An implant has left clusters of extra interstitial atoms in a model crystal (round parameters, no real material). As they dissolve, the freed atoms speed up dopant diffusion. Panel (b) gives the time-integrated diffusivity $D$ of a dopant marker below the clusters.

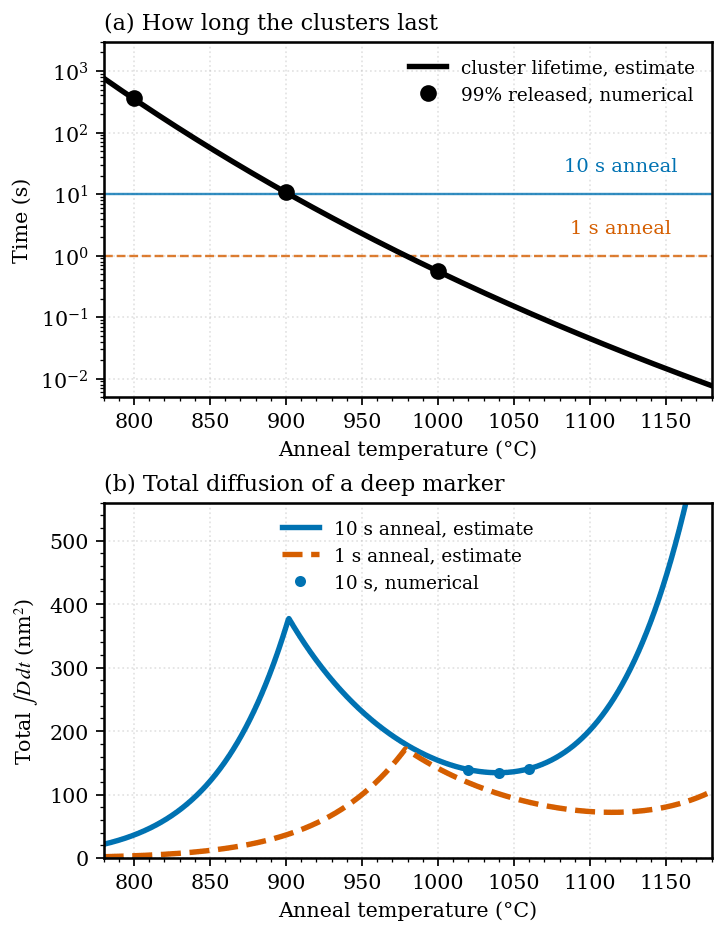

**1. A 10 s anneal must remove the clusters. Does 800 °C qualify?**

No. In (a), the black curve at 800 °C lies far above the blue line. The marker has spread little because most clusters are still there. Only temperatures to the right of the crossing qualify.

**2. Which of those would you set?**

The bottom of the blue valley in (b). On heating, the cluster-driven part shrinks while ordinary diffusion grows; there the two changes balance. The three dots show that a 20 °C error either way costs little.

**3. A faster furnace can hold 1150 °C for 0.1 s. Is that better than the best 1 s anneal?**

At 1150 °C both drawn anneals outlast the clusters, so their curves differ only by 9 s of ordinary diffusion: $(440-80)/9\approx40$ nm²/s. Of the 80 nm² after 1 s, the clusters therefore caused about 40. They are also gone within 0.1 s, so the new total is $40+0.1\times40=44$ nm². Compare that with the orange valley: choose the faster furnace, provided heating and cooling take negligible time.